# Worked problem: penetration depth of water vapour in nitrogen

## Problem

A water pulse enters a straight cylindrical pore that is closed at its far end and filled with nitrogen. The wall carries sites that react once with water. Find:

1. the reacted depth $x$ at the end of the pulse;
2. the depth $x_K$ that the same pulse would reach without collisions between water and nitrogen;
3. the total pressure at which $x=x_K/\sqrt2$, and the law for $x$ at still higher pressure.

| Quantity | Value |
|---|---|
| Pore diameter $d$ | 50 nm |
| Pore length | 50 µm |
| Temperature $T$ | 420 K |
| Total pressure $P$ | 1 bar |
| Water partial pressure at the mouth, $p$ | 100 Pa |
| Pulse time $t$ | 0.1 s |
| Mass of a water molecule, $m$ | 18.015 amu |
| Water consumed per wall area, $s$ (assumed) | 5 nm⁻² |
| Water–nitrogen diffusion coefficient $D_m$ at this $T$ and $P$ (assumed) | 0.5 cm²/s |

**Premises.** The gases are ideal, and water and reaction products are dilute. Nitrogen has no mean motion. Molecules leave the wall diffusely, at the wall temperature. Water reacts in a zone of zero thickness at the front, and the wall behind the front is saturated. The partial pressure $p$ at the mouth stays constant during the pulse.

## Solution

### Diffusion by wall collisions

Let $\alpha$ be the angle between a molecule's path and the pore axis, and $\psi$ the angle between the path's cross-sectional projection and the inward wall normal. A flight from wall to wall has length $d\cos\psi/\sin\alpha$ and axial displacement $z=d\cos\psi\cot\alpha$. Diffuse emission gives the weight $\frac1\pi\sin^2\alpha\cos\psi\,d\alpha\,d\psi$, so

$$\langle z^2\rangle=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\psi\,d\psi\int_0^\pi\cos^2\alpha\,d\alpha=\frac{2d^2}{3}.$$

The same weight gives a mean flight length $d$. For molecules leaving the wall, the mean of the inverse speed is $1/\bar v$, with $\bar v=\sqrt{8k_BT/(\pi m)}$. The mean flight time is therefore $\langle\tau\rangle=d/\bar v$. Successive flights are independent and have zero mean displacement, hence

$$D_K=\frac{\langle z^2\rangle}{2\langle\tau\rangle}=\frac{d\,\bar v}{3}.$$

With $\bar v$ = 703 m/s,

$D_K$ = (50 nm)(703 m/s)/3 = 0.117 cm²/s.

### Adding the two resistances

Let $n$ be the number density of water and $u$ its mean velocity. The gradient of its partial pressure balances friction with the wall and with nitrogen, which are taken as additive:

$$-k_BT\frac{dn}{dx}=nu\left(\frac{k_BT}{D_K}+\frac{k_BT}{D_m}\right).$$

The flux is $J=nu=-D\,dn/dx$, with

$$\frac1D=\frac1{D_K}+\frac1{D_m},\qquad D=\frac{D_K}{1+D_K/D_m}.$$

Here $D_K/D_m$ = 0.234, which gives $D$ = 0.0949 cm²/s.

### Motion of the front

At the mouth $n_0=p/(k_BT)$; at the front $n=0$. A steady profile between them is linear, so $J=Dn_0/x$. The water arriving through the cross-section $\pi d^2/4$ saturates new wall of area $\pi d\,dx$:

$$\frac{\pi d^2}{4}\,\frac{Dn_0}{x}=s\,\pi d\,\frac{dx}{dt}.$$

Integration from $x=0$ at $t=0$ gives

$$x=\sqrt{\frac{D\,d\,pt}{2s\,k_BT}}.$$

The product $pt$ is the precursor exposure, here 10 Pa s. The linear profile stores $n_0d/(8s)$ = 2.16 × 10⁻⁵ times the water consumed by the wall, which supports treating the profile as steady while the front moves.

### Depths

Without water–nitrogen collisions, $D=D_K$:

$x_K^2$ = (1.17 × 10⁻⁵ m²/s)(5.00 × 10⁻⁸ m)(10 Pa s) / [2(5.00 × 10¹⁸ m⁻²)(5.80 × 10⁻²¹ J)] = 1.01 × 10⁻¹⁰ m².

The units reduce to m² because 1 J = 1 Pa m³. Thus **$x_K$ = 10.0 µm**. At the same exposure,

$$x=\frac{x_K}{\sqrt{1+D_K/D_m}},$$

so **$x$ = 9.04 µm**. Nitrogen reduces the depth by 9.99 %. Both depths are shorter than the pore.

Since $x^2\propto D\,pt$, restoring the depth $x_K$ requires the exposure to be multiplied by $1+D_K/D_m$ = 1.23.

### Effect of total pressure

Keep $T$, $p$ and $t$ fixed and change $P$ by changing the amount of nitrogen. For binary collisions, friction with nitrogen is proportional to its number density. In the dilute limit this gives $D_m\propto1/P$, while $D_K$ does not depend on $P$. Differentiation gives the local exponent

$$\frac{d\ln x}{d\ln P}=-\frac12\,\frac{D_K/D_m}{1+D_K/D_m}.$$

At 1 bar it is −0.0949. The depth is $x_K/\sqrt2$ when $D_m=D_K$, which occurs at

**$P^*$ = (1 bar)(0.5 cm²/s)/(0.117 cm²/s) = 4.27 bar.**

There the exponent is $-1/4$. For $P\gg P^*$ it tends to $-1/2$, and **$x\to x_K\sqrt{P^*/P}$**. The pore at 1 bar lies below $P^*$, so its depth falls more slowly with pressure than $P^{-1/2}$.

How does the depth pass from the collision-free limit to the high-pressure law as nitrogen is added? The plot shows $x$ against $P$ for the same pore at $T$ = 420 K, $p$ = 100 Pa and $t$ = 0.1 s, together with the lower of the two limits $x_K$ and $x_K\sqrt{P^*/P}$. The depth approaches these limits at the two ends and lies farthest below them at $P^*$, where they meet.

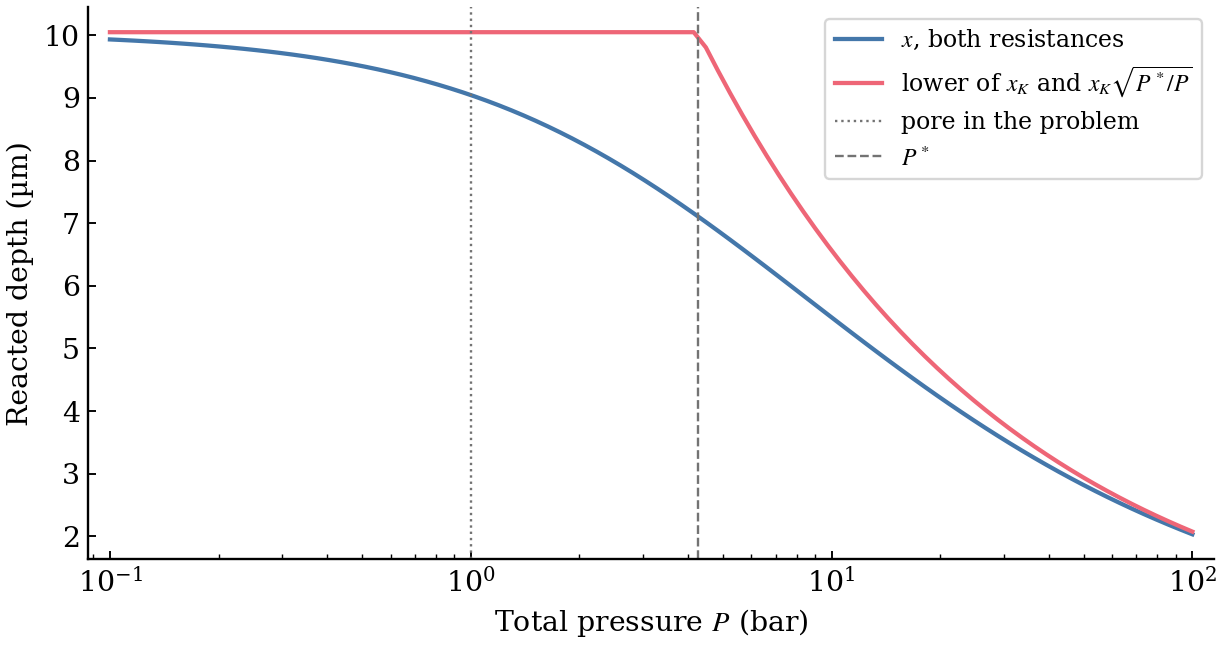

The numerical depths and $P^*$ belong to the model with the assumed $s$ and $D_m$.